\section*{Back-gate coupling of the front threshold in a fully depleted film}

\subsection*{Problem}

A model n-channel silicon-on-insulator transistor consists, from top to bottom, of a front gate, a gate oxide of thickness $t_{ox}=5$~nm, a p-type film of thickness $t_{si}=50$~nm, a buried oxide of thickness $t_{box}=400$~nm and a back gate. The film has the uniform acceptor density $N=10^{17}\ \mathrm{cm^{-3}}$. The temperature is $T=300$~K.

Assumed parameters of the model: film permittivity $\varepsilon_{si}=12\,\varepsilon_0$, permittivity of both oxides $\varepsilon_{ox}=4\,\varepsilon_0$, intrinsic density $n_i=10^{10}\ \mathrm{cm^{-3}}$. Both gates are assumed to be ideal conductors with the work function of the intrinsic film. All numerical results belong to this model. Constants: $q=1.602 \times 10^{-19}$~C and $\varepsilon_0=8.854$~pF/m.

\paragraph{Conventions.}
The coordinate $x$ runs from the front interface, $x=0$, to the back interface, $x=t_{si}$. The field $E=-d\psi/dx$ is positive toward the back gate. Source and drain are grounded; the gate voltages $V_{Gf}$ and $V_{Gb}$ are measured from them. The potential $\psi$ is zero where the hole density equals $N$. Its values at the two interfaces are $\psi_f$ and $\psi_b$. Charges and capacitances are per unit area. Define
\begin{equation}
\phi_t=\frac{k_BT}{q},\qquad \phi_F=\phi_t\ln\frac{N}{n_i},\qquad \psi_T=2\phi_F .
\end{equation}

\paragraph{Premises.}
\begin{enumerate}
\item The stack is one-dimensional and the film is in equilibrium with source and drain. The acceptors are fully ionised and the carriers obey Boltzmann statistics.
\item The oxides hold no charge and the interfaces have no traps. No voltage drops inside either gate.
\item Depletion approximation: where $0\le\psi\le\psi_T$, electrons and holes are left out of Poisson's equation.
\item The back surface is called depleted for $0<\psi_b<\psi_T$. At the lower limit a hole sheet of zero thickness pins $\psi_b=0$ (accumulation). At the upper limit an electron sheet of zero thickness pins $\psi_b=\psi_T$ (inversion).
\item The front threshold $V_{Tf}$ is the value of $V_{Gf}$ at which $\psi_f=\psi_T$, with no carrier sheet at the front interface.
\end{enumerate}

\paragraph{Tasks.}
\begin{enumerate}
\item[(a)] Relate the two gate voltages to the two surface potentials.
\item[(b)] Derive $V_{Tf}(V_{Gb})$ for a depleted back surface and evaluate its slope.
\item[(c)] Check that the film is fully depleted. Find the window of $V_{Gb}$ in which the slope applies, and the threshold outside it.
\item[(d)] Find $V_{Tf}$ at $V_{Gb}=0$ and the back bias that raises it by $100$~mV.
\item[(e)] Repeat for $N=10^{16}\ \mathrm{cm^{-3}}$ and $N=3 \times 10^{17}\ \mathrm{cm^{-3}}$: window, slope and threshold at $V_{Gb}=0$.
\item[(f)] Relax premise 2: give both interfaces an assumed trap density $D_{it}=10^{11}\ \mathrm{cm^{-2}\,eV^{-1}}$, uniform in energy. Find the slope.
\item[(g)] Without traps, replace premise 5 by a fixed number of electrons per area in the film. Find the slope at the threshold point for $V_{Gb}=0$.
\end{enumerate}

\subsection*{Solution}

\paragraph{Potential scale.}
By premise 1 the carrier densities are
\begin{equation}\label{eq:boltz}
p=N e^{-\psi/\phi_t},\qquad n=\frac{n_i^2}{N}\,e^{\psi/\phi_t}=N e^{(\psi-\psi_T)/\phi_t}.
\end{equation}
So neither density exceeds $N$ in the range $0\le\psi\le\psi_T$ of premise 3, and threshold means $n=N$ at the front interface. With $\phi_t=25.85$~mV,
\begin{equation}
\phi_F=0.4167\ \mathrm{V},\qquad \psi_T=0.8334\ \mathrm{V}.
\end{equation}
Write the potentials of the gates on this scale as $V_{Gf}-V_{FBf}$ and $V_{Gb}-V_{FBb}$; this defines the flat-band voltages. The film is intrinsic, $n=p$, at $\psi=\phi_F$. A grounded gate with the work function of the intrinsic film therefore sits at the potential $\phi_F$, and
\begin{equation}\label{eq:fb}
V_{FBf}=V_{FBb}=-\phi_F .
\end{equation}

\paragraph{Capacitances and film charge.}
\begin{align}
C_{ox}&=\frac{\varepsilon_{ox}}{t_{ox}}=\frac{35.42\ \mathrm{pF/m}}{5\ \mathrm{nm}}=708.3\ \mathrm{nF/cm^2},\\
C_{si}&=\frac{\varepsilon_{si}}{t_{si}}=\frac{106.3\ \mathrm{pF/m}}{50\ \mathrm{nm}}=212.5\ \mathrm{nF/cm^2},\\
C_{box}&=\frac{\varepsilon_{ox}}{t_{box}}=\frac{35.42\ \mathrm{pF/m}}{400\ \mathrm{nm}}=8.854\ \mathrm{nF/cm^2}.
\end{align}
Hence $C_{si}/C_{ox}=0.300$ and $C_{si}/C_{box}=24$. The depleted film carries the charge $-Q$. Its magnitude and the associated voltage are
\begin{equation}
Q=qNt_{si}=80.1\ \mathrm{nC/cm^2},\qquad V_d=\frac{Q}{2C_{si}}=0.188\ \mathrm{V}.
\end{equation}

\subsubsection*{(a) Coupling equations}

Take the whole film as depleted; part (c) verifies this. The charge density is $-qN$, so
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon_{si}},\qquad \psi(0)=\psi_f,\qquad \psi(t_{si})=\psi_b .
\end{equation}
Integrate twice. With $u=x/t_{si}$,
\begin{equation}\label{eq:profile}
\psi=\psi_f(1-u)+\psi_b\,u-V_d\,u(1-u).
\end{equation}
Differentiate and evaluate at the two interfaces:
\begin{align}
\varepsilon_{si}E(0)&=C_{si}(\psi_f-\psi_b)+\frac{Q}{2},\label{eq:Ef}\\
\varepsilon_{si}E(t_{si})&=C_{si}(\psi_f-\psi_b)-\frac{Q}{2}.\label{eq:Eb}
\end{align}
The oxides are free of charge, so their fields are uniform:
\begin{equation}\label{eq:Eox}
E_{ox}=\frac{V_{Gf}-V_{FBf}-\psi_f}{t_{ox}},\qquad E_{box}=\frac{\psi_b-(V_{Gb}-V_{FBb})}{t_{box}}.
\end{equation}
Allow sheet charges $\sigma_f$ and $\sigma_b$ at the interfaces, for use in parts (c) and (f). Gauss's law gives
\begin{equation}
\varepsilon_{si}E(0)-\varepsilon_{ox}E_{ox}=\sigma_f,\qquad \varepsilon_{ox}E_{box}-\varepsilon_{si}E(t_{si})=\sigma_b .
\end{equation}
Insert the fields and solve for the gate voltages:
\begin{align}
V_{Gf}-V_{FBf}&=\Bigl(1+\frac{C_{si}}{C_{ox}}\Bigr)\psi_f-\frac{C_{si}}{C_{ox}}\,\psi_b+\frac{Q/2-\sigma_f}{C_{ox}},\label{eq:front}\\
V_{Gb}-V_{FBb}&=\Bigl(1+\frac{C_{si}}{C_{box}}\Bigr)\psi_b-\frac{C_{si}}{C_{box}}\,\psi_f+\frac{Q/2-\sigma_b}{C_{box}}.\label{eq:back}
\end{align}
Each equation contains half of the film charge. The cross terms, proportional to $C_{si}$, couple the two surfaces.

\subsubsection*{(b) Threshold with a depleted back surface}

Here $\sigma_f=\sigma_b=0$ and $\psi_f=\psi_T$. Equation \eqref{eq:back} fixes the back surface potential:
\begin{equation}\label{eq:psib}
\psi_b=\frac{C_{box}(V_{Gb}-V_{FBb})+C_{si}\psi_T-Q/2}{C_{si}+C_{box}}.
\end{equation}
Substitute into \eqref{eq:front} and abbreviate
\begin{equation}
r=\frac{C_{si}C_{box}}{C_{ox}(C_{si}+C_{box})}.
\end{equation}
The coefficient of $\psi_T$ becomes
\begin{equation}
1+\frac{C_{si}}{C_{ox}}-\frac{C_{si}^2}{C_{ox}(C_{si}+C_{box})}=1+r ,
\end{equation}
and the threshold is
\begin{equation}\label{eq:VT}
V_{Tf}=V_{FBf}+(1+r)\psi_T+\frac{Q}{2C_{ox}}\Bigl(1+\frac{C_{si}}{C_{si}+C_{box}}\Bigr)-r\,(V_{Gb}-V_{FBb}).
\end{equation}
The quantities $Q$, $\psi_T$, $V_{FBf}$ and $V_{FBb}$ do not depend on $V_{Gb}$. Therefore
\begin{equation}\label{eq:slope}
\boxed{\frac{dV_{Tf}}{dV_{Gb}}=-r=-\frac{C_{si}C_{box}}{C_{ox}(C_{si}+C_{box})}}
\end{equation}

Sign: by \eqref{eq:psib}, a positive step $\delta V_{Gb}$ raises $\psi_b$ by the fraction $C_{box}/(C_{si}+C_{box})=0.0400$ of the step. By \eqref{eq:Ef}, the displacement at the front then falls by $C_{ser}\,\delta V_{Gb}$, where
\begin{equation}
C_{ser}=\frac{C_{si}C_{box}}{C_{si}+C_{box}}=8.500\ \mathrm{nF/cm^2}
\end{equation}
is the series capacitance of film and buried oxide. The drop across the gate oxide falls by $C_{ser}\,\delta V_{Gb}/C_{ox}$, so a lower front voltage gives the same $\psi_f$. Numerically,
\begin{equation}
\frac{dV_{Tf}}{dV_{Gb}}=-\frac{8.500\ \mathrm{nF/cm^2}}{708.3\ \mathrm{nF/cm^2}}=-12\ \mathrm{mV/V}.
\end{equation}
In terms of thicknesses,
\begin{equation}\label{eq:thick}
r=\frac{t_{ox}}{t_{box}+(\varepsilon_{ox}/\varepsilon_{si})\,t_{si}}=\frac{5\ \mathrm{nm}}{400\ \mathrm{nm}+16.7\ \mathrm{nm}}.
\end{equation}
The film adds its oxide-equivalent thickness to the buried oxide. It lowers $r$ below $t_{ox}/t_{box}=12.5$~mV/V by the factor $C_{si}/(C_{si}+C_{box})=0.960$.

\subsubsection*{(c) Range of validity}

\paragraph{Full depletion.}
Premise 3 requires $0\le\psi\le\psi_T$ throughout the film. Take $\psi_f=\psi_T$ and $0\le\psi_b\le\psi_T$. The profile \eqref{eq:profile} is convex, so it does not exceed the larger of its end values, $\psi_T$. At each interior point it rises with $\psi_b$, so the lowest profile is the one with $\psi_b=0$:
\begin{equation}
\psi=(1-u)(\psi_T-V_d\,u).
\end{equation}
This is non-negative on $0\le u\le1$ if $V_d\le\psi_T$, and negative just short of $u=1$ otherwise. The condition $V_d\le\psi_T$ is equivalent to
\begin{equation}\label{eq:W}
t_{si}\le W=\sqrt{\frac{2\varepsilon_{si}\psi_T}{qN}} .
\end{equation}
Here $W=105$~nm exceeds $t_{si}=50$~nm. At threshold the film is fully depleted for every $\psi_b$ from $0$ to $\psi_T$.

\paragraph{Window of back bias.}
Put $\psi_f=\psi_T$ and $\sigma_b=0$ in \eqref{eq:back}, with $\psi_b=0$ for the onset of accumulation and $\psi_b=\psi_T$ for the onset of inversion. With $Q/2C_{box}=4.52$~V,
\begin{align}
V_{Gb}^{acc}&=V_{FBb}-\frac{C_{si}}{C_{box}}\,\psi_T+\frac{Q}{2C_{box}}=-15.89\ \mathrm{V},\label{eq:Va}\\
V_{Gb}^{inv}&=V_{FBb}+\psi_T+\frac{Q}{2C_{box}}=4.94\ \mathrm{V}.\label{eq:Vi}
\end{align}
By \eqref{eq:psib}, $\psi_b$ rises linearly with $V_{Gb}$. The back surface is thus depleted, and \eqref{eq:slope} holds, for $V_{Gb}^{acc}<V_{Gb}<V_{Gb}^{inv}$.

\paragraph{Thresholds at the ends.}
The same two values of $\psi_b$ in \eqref{eq:front}, with $Q/2C_{ox}=56.5$~mV, give
\begin{align}
V_{Tf}^{acc}&=V_{FBf}+\Bigl(1+\frac{C_{si}}{C_{ox}}\Bigr)\psi_T+\frac{Q}{2C_{ox}}=0.723\ \mathrm{V},\label{eq:Ta}\\
V_{Tf}^{inv}&=V_{FBf}+\psi_T+\frac{Q}{2C_{ox}}=0.473\ \mathrm{V}.\label{eq:Ti}
\end{align}
The width of the window and the tuning range of the threshold follow by subtraction:
\begin{align}
V_{Gb}^{inv}-V_{Gb}^{acc}&=\Bigl(1+\frac{C_{si}}{C_{box}}\Bigr)\psi_T=20.8\ \mathrm{V},\\
V_{Tf}^{acc}-V_{Tf}^{inv}&=\frac{C_{si}}{C_{ox}}\,\psi_T=250\ \mathrm{mV}.
\end{align}
The second divided by the first is $r$. The tuning range does not contain $t_{box}$: a thinner buried oxide steepens the slope and narrows the window by the same factor.

\paragraph{Outside the window.}
Premise 4 holds $\psi_b$ fixed, and \eqref{eq:back} now determines the sheet charge:
\begin{equation}
\sigma_b=
\begin{cases}
C_{box}(V_{Gb}^{acc}-V_{Gb})>0, & V_{Gb}<V_{Gb}^{acc}\ \text{(holes)},\\
-C_{box}(V_{Gb}-V_{Gb}^{inv})<0, & V_{Gb}>V_{Gb}^{inv}\ \text{(electrons)}.
\end{cases}
\end{equation}
Equation \eqref{eq:front} contains neither $\sigma_b$ nor $V_{Gb}$. The threshold therefore stays at $V_{Tf}^{acc}$ below the window and at $V_{Tf}^{inv}$ above it. The full curve consists of two plateaus joined by a straight line of slope $-r$. On the upper-bias plateau an electron sheet is already present at the back when the front reaches threshold.

The back bias $V_{Gb}$ is swept through the window in the figure, which shows $V_{Tf}$ for $N=10^{17}\ \mathrm{cm^{-3}}$ and for the two other dopings of part (e), all with $t_{ox}=5$~nm, $t_{si}=50$~nm and $t_{box}=400$~nm. The vertical lines mark the ends of the window for $N=10^{17}\ \mathrm{cm^{-3}}$, between which the threshold falls from 0.723 V to 0.473 V. Higher doping raises both plateaus and moves the window toward positive bias, while the sloping parts stay parallel, with $r=12$~mV/V.

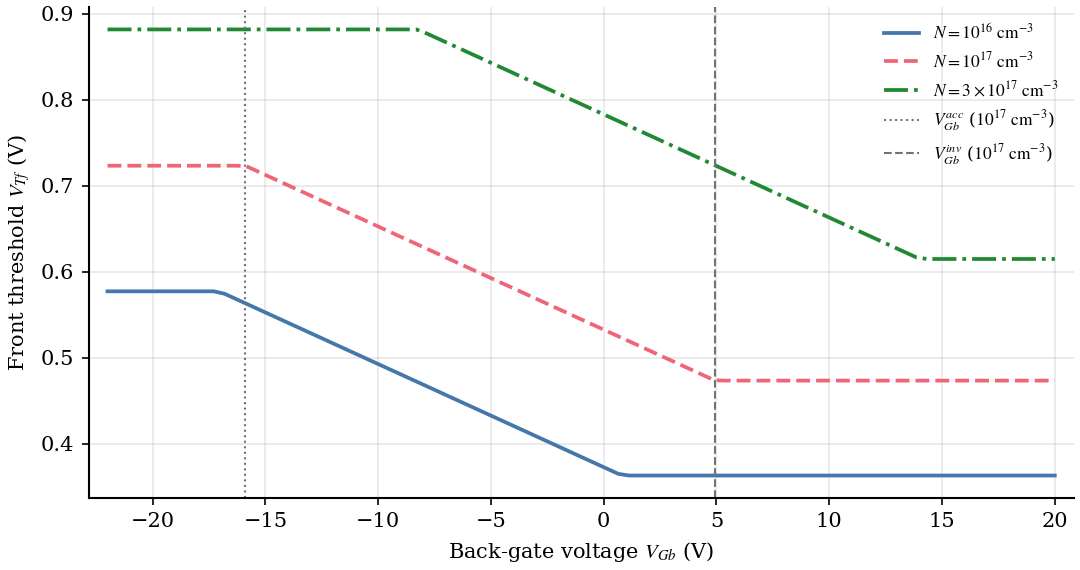

\subsubsection*{(d) Operating points}

The value $V_{Gb}=0$ lies inside the window. The four terms of \eqref{eq:VT}, in order, give
\begin{equation}
V_{Tf}(0)=\bigl(-0.4167+0.8434+0.1108-0.0050\bigr)\ \mathrm{V}=0.533\ \mathrm{V}.
\end{equation}
At this point \eqref{eq:psib} gives $\psi_b=0.636$~V. Negative back bias can add at most $V_{Tf}^{acc}-V_{Tf}(0)=191$~mV, which exceeds the required shift. The bias needed is
\begin{equation}
V_{Gb}=-\frac{\Delta V_{Tf}}{r}=-\frac{100\ \mathrm{mV}}{12\ \mathrm{mV/V}}=-8.33\ \mathrm{V}.
\end{equation}
It lies inside the window and gives $V_{Tf}=0.633$~V and $\psi_b=0.302$~V.

\paragraph{Check by charge balance.}
At this bias and $V_{Gf}=V_{Tf}$, equations \eqref{eq:Ef}, \eqref{eq:Eb} and \eqref{eq:Eox} give
\begin{align}
E_{ox}&=432\ \mathrm{kV/cm}, & E(0)&=144\ \mathrm{kV/cm},\\
E_{box}&=205\ \mathrm{kV/cm}, & E(t_{si})&=68.5\ \mathrm{kV/cm}.
\end{align}
At each interface the oxide field is $\varepsilon_{si}/\varepsilon_{ox}$ times the film field. The front gate carries $\varepsilon_{ox}E_{ox}=152.9\ \mathrm{nC/cm^2}$ and the back gate $-\varepsilon_{ox}E_{box}=-72.8\ \mathrm{nC/cm^2}$. Their sum, $80.1\ \mathrm{nC/cm^2}$, equals $Q$, so the stack is neutral.

\subsubsection*{(e) Dependence on doping}

With the flat-band voltages \eqref{eq:fb}, equation \eqref{eq:VT} reads
\begin{equation}\label{eq:VTN}
V_{Tf}=(1+r)\phi_F+\frac{qNt_{si}}{2C_{ox}}\Bigl(1+\frac{C_{si}}{C_{si}+C_{box}}\Bigr)-rV_{Gb}.
\end{equation}
The doping enters the first two terms, both of which rise with $N$. It is absent from $r$, because the charge of a fully depleted film does not respond to either gate. Equations \eqref{eq:W}--\eqref{eq:Ti} and \eqref{eq:VTN} give the table. Its last row is the tuning range divided by the width of the window.

\begin{center}
\begin{tabular}{lccc}
\hline
$N$ ($\mathrm{cm^{-3}}$) & $10^{16}$ & $10^{17}$ & $3 \times 10^{17}$\\
\hline
$\phi_F$ (V) & $0.357$ & $0.417$ & $0.445$\\
$W$ (nm) & $308$ & $105$ & $62.7$\\
$V_{Gb}^{acc}$ (V) & $-17.05$ & $-15.89$ & $-8.24$\\
$V_{Gb}^{inv}$ (V) & $0.81$ & $4.94$ & $14.02$\\
$V_{Tf}^{acc}$ (V) & $0.577$ & $0.723$ & $0.882$\\
$V_{Tf}^{inv}$ (V) & $0.363$ & $0.473$ & $0.615$\\
$V_{Tf}(0)$ (V) & $0.373$ & $0.533$ & $0.783$\\
$r$ (mV/V) & $12$ & $12$ & $12$\\
\hline
\end{tabular}
\end{center}

In all three cases $W>t_{si}$ and the window contains $V_{Gb}=0$. The doping moves the line and its end points and leaves the slope unchanged. The highest doping that satisfies \eqref{eq:W} is the larger root of
\begin{equation}
\frac{qNt_{si}^2}{2\varepsilon_{si}}=2\phi_t\ln\frac{N}{n_i},
\end{equation}
which is $N=4.85 \times 10^{17}\ \mathrm{cm^{-3}}$.

\subsubsection*{(f) Interface traps}

Take the traps in equilibrium with the source, and neutral at a fixed surface potential $\psi_0$. Raising a surface potential by $\delta\psi$ moves the trap levels down by $q\,\delta\psi$ relative to the Fermi level and adds $qD_{it}\,\delta\psi$ electrons per area. Hence
\begin{equation}
\sigma_f=-C_{it}(\psi_f-\psi_0),\qquad \sigma_b=-C_{it}(\psi_b-\psi_0),
\end{equation}
with $C_{it}=q^2D_{it}=16.0\ \mathrm{nF/cm^2}$. At threshold $\psi_f$ is fixed, so $\sigma_f$ is a constant: front traps shift $V_{Tf}$ and leave the slope unchanged. Differentiate \eqref{eq:front} and \eqref{eq:back} at fixed $\psi_f$:
\begin{equation}
dV_{Tf}=-\frac{C_{si}}{C_{ox}}\,d\psi_b,\qquad dV_{Gb}=\frac{C_{si}+C_{box}+C_{it}}{C_{box}}\,d\psi_b .
\end{equation}
Divide:
\begin{equation}\label{eq:traps}
\frac{dV_{Tf}}{dV_{Gb}}=-\frac{C_{si}C_{box}}{C_{ox}(C_{si}+C_{box}+C_{it})}=-11.2\ \mathrm{mV/V}.
\end{equation}
Back traps divide the slope by $1+C_{it}/(C_{si}+C_{box})=1.072$. Equation \eqref{eq:traps} reduces to \eqref{eq:slope} for $C_{it}\ll C_{si}+C_{box}$.

\subsubsection*{(g) Threshold at fixed electron number}

Keep premise 3, set $\sigma_f=\sigma_b=0$, and evaluate the density \eqref{eq:boltz} on the depletion potential. The electron number per area and its centroid are
\begin{equation}\label{eq:cent}
n_s=\int_0^{t_{si}}n\,dx,\qquad \bar x=\frac{1}{n_s}\int_0^{t_{si}}x\,n\,dx .
\end{equation}
Introduce the inverse capacitance from the front gate to depth $x$, and that of the whole stack:
\begin{equation}
s(x)=\frac{1}{C_{ox}}+\frac{x}{\varepsilon_{si}},\qquad S=\frac{1}{C_{ox}}+\frac{1}{C_{si}}+\frac{1}{C_{box}}.
\end{equation}
Put $U_f=V_{Gf}-V_{FBf}-Q/2C_{ox}$ and $U_b=V_{Gb}-V_{FBb}-Q/2C_{box}$. Subtracting \eqref{eq:back} from \eqref{eq:front} gives $C_{si}(\psi_f-\psi_b)=(U_f-U_b)/S$. Then \eqref{eq:front} gives $\psi_f=U_f-(U_f-U_b)/(C_{ox}S)$, and the profile \eqref{eq:profile} becomes
\begin{equation}
\psi(x)=\Bigl(1-\frac{s(x)}{S}\Bigr)U_f+\frac{s(x)}{S}\,U_b-V_d\,u(1-u).
\end{equation}
The last term does not depend on the gate voltages, so the change $d\psi$ is linear in $x$. Since $dn=n\,d\psi/\phi_t$, the integral over the film picks out the value of $d\psi$ at the centroid:
\begin{equation}
dn_s=\frac{n_s}{\phi_t}\Bigl[\Bigl(1-\frac{s(\bar x)}{S}\Bigr)dV_{Gf}+\frac{s(\bar x)}{S}\,dV_{Gb}\Bigr].
\end{equation}
Set $dn_s=0$:
\begin{equation}\label{eq:rn}
\frac{dV_{Gf}}{dV_{Gb}}\bigg|_{n_s}=-r_n,\qquad r_n=\frac{s(\bar x)}{S-s(\bar x)}=\frac{t_{ox}+(\varepsilon_{ox}/\varepsilon_{si})\,\bar x}{t_{box}+(\varepsilon_{ox}/\varepsilon_{si})(t_{si}-\bar x)}.
\end{equation}
For $\bar x\to0$ this reduces to \eqref{eq:thick}. The numerator rises and the denominator falls with $\bar x$, so $r_n>r$ for $\bar x>0$.

Evaluate \eqref{eq:cent} numerically with the profile \eqref{eq:profile} at $\psi_f=\psi_T$ and $V_{Gb}=0$. For $N=10^{17}\ \mathrm{cm^{-3}}$ the result is $n_s=3.64 \times 10^{10}\ \mathrm{cm^{-2}}$, a charge of $7.3$\,\% of $Q$, and
\begin{equation}
\bar x=4.11\ \mathrm{nm},\qquad r_n=15.3\ \mathrm{mV/V}.
\end{equation}
For $N=3 \times 10^{17}\ \mathrm{cm^{-3}}$, at its own threshold point, the centroid lies closer to the front: $\bar x=1.21$~nm and $r_n=13.0$~mV/V. The slope at fixed electron number thus depends on doping through $\bar x$. The doping-independent slope \eqref{eq:slope} belongs to the threshold defined by a fixed front surface potential.

\subsection*{Result}

Under premises 1 to 5, with $t_{si}\le W$, the front threshold of the model is
\begin{equation}
V_{Tf}=0.533\ \mathrm{V}-(12\ \mathrm{mV/V})\,V_{Gb},\qquad -15.89\ \mathrm{V}<V_{Gb}<4.94\ \mathrm{V}.
\end{equation}
It stays at $0.723$~V below this window and at $0.473$~V above it. A back bias of $-8.33$~V raises it by $100$~mV from its value at $V_{Gb}=0$.